# Choosing the number of neighbours: a branching tree compared with a row of atoms

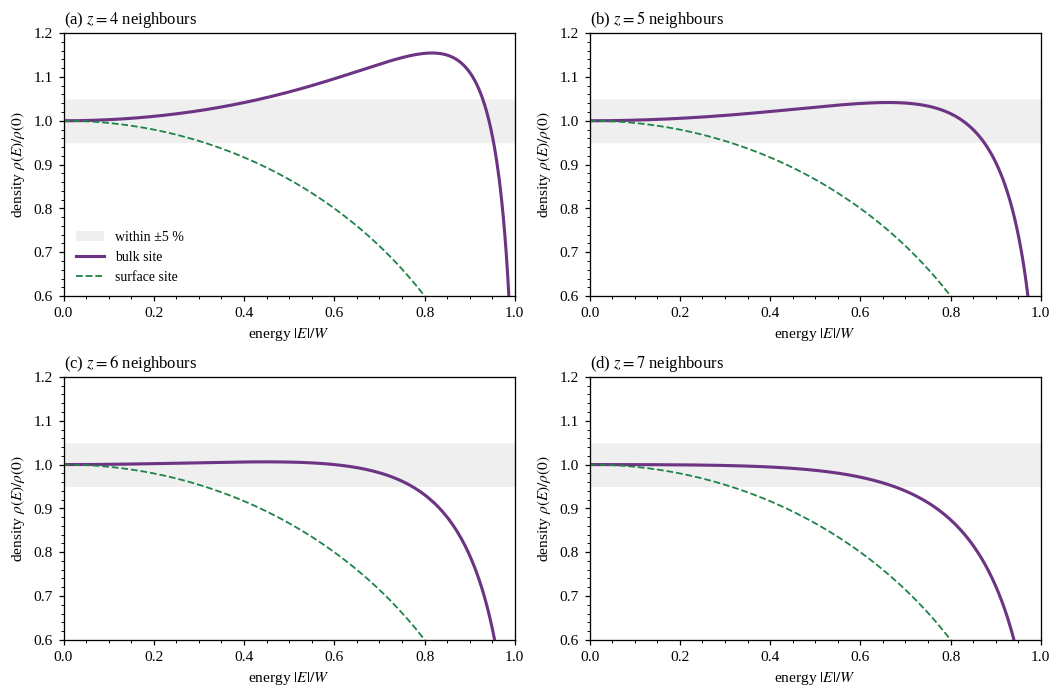

Suppose a molecule is weakly attached to one site of a large network, and its electron can escape into that site. The escape rate is proportional to the site's density of states $\rho(E)$, the number of states available per unit energy at the electron's energy $E$. You want the rate to stay the same within 5 % while a voltage shifts that energy away from the middle of the band, $E=0$. How many neighbours should each site have?

The networks in the figure are infinite trees: every site has $z$ neighbours, and no path closes into a loop. Electrons hop between neighbours with strength $t$ and do not repel each other. The familiar relative is a straight row of atoms, which is the same model with $z=2$.

## What carries over: the end of the row

At the end atom of a long row, the density relative to its central value is

$$\frac{\rho(E)}{\rho(0)}=\sqrt{1-u^2},\qquad u=\frac{|E|}{W},$$

where $W$ is the energy at which the band ends. This is the equation of a quarter circle. The green dashed curve follows it: at $u=0.6$ it stands at 0.8, as a 3-4-5 triangle requires.

That curve belongs to a surface site of the tree, one that has lost a single bond. Compare it across the panels: the number of neighbours leaves no trace in its shape. An electron starting at the surface site spreads equally over all sites of the next generation, then the next. Each generation acts as one atom of a row, with hopping strength $t\sqrt{z-1}$ instead of $t$. The branching only stretches the energy scale, to $W=2t\sqrt{z-1}$, and dividing by $W$ removes the stretch.

## What changes: the interior

Inside a row, the density is $1/\sqrt{1-u^2}$ relative to the centre. It grows without limit towards the band edge, just as a swinging pendulum is most often found near its turning points. A molecule attached there would see a very uneven supply of states.

Inside a tree, the purple curves all come down to zero at the edge. The generation picture explains the difference. An interior site has $z$ neighbours, but each site further out has only $z-1$ neighbours leading onward. The interior site therefore behaves like the end of a row whose first link is too strong, by the factor $\sqrt{z/(z-1)}$. A strong link pushes states away from the middle of the band, as two strongly coupled atoms split their levels apart.

For the simple row this factor is $\sqrt2\approx1.41$; for $z=7$ it is only 1.08. With very many neighbours it approaches 1, and the interior site would follow the dashed curve too. In formula form,

$$\frac{\rho(E)}{\rho(0)}=\frac{\sqrt{1-u^2}}{1-a\,u^2},\qquad a=\frac{4(z-1)}{z^2}.$$

The numerator pulls the curve down and the denominator lifts it. The number of neighbours sets the balance, so it can be used as a design value.

## Making the choice

**Fixed band width, tolerance 5 %.** Let $W=2$ eV, and let the electron's energy move up to 1.6 eV from the centre. Then $u$ reaches 0.8. Go up the line at 0.8 in each panel and look for a purple curve that is inside the grey band there and has been inside it all the way from the left. Exactly one panel passes, and its $z$ is your design value.

The winner is not the curve that starts out flattest. That one is in panel (d), which has no hump and can use only the lower half of the tolerance. The winning curve first climbs through most of the upper half, then falls through the whole band. Its hump buys extra range. In panel (a) the same trick goes too far: the hump breaks through the top of the grey band before $u$ reaches 0.5.

**Fixed band width, tolerance 1 %.** No panel holds 1 % as far as $u=0.8$, so the voltage range must shrink too. Let the energy move only up to 1.2 eV, which is $u=0.6$. Now the hump in panel (b), about 4 % high, is too large, and the curve in panel (d) has sunk by 3 % at the end of the range. Choose $z=6$, whose hump is only 0.6 % high. Here $a=5/9$, and at $u=0.6$ the formula gives

$$\frac{0.8}{1-\frac59\times0.36}=\frac{0.8}{0.8}=1.$$

The density has returned to its central value just where the range ends. There is little to spare: the 1 % limit is crossed at about $u=0.66$.

**Fixed hopping strength, tolerance 5 %.** If $t$ is fixed instead of $W$, extra neighbours also widen the band. Read where the purple curve leaves the bottom of the grey band in panels (b) and (c), then multiply by $W=4.00\,t$ and $W=4.47\,t$ respectively. Both products come out close to $3.5\,t$. The clear advantage seen on the scaled axis has almost gone, and you can let the 1 % test decide between the two.

These choices hold for tree-like networks. A simple cubic crystal also has six neighbours per atom, but its paths close into loops, which change the density, so panel (c) should not be used to select such a crystal.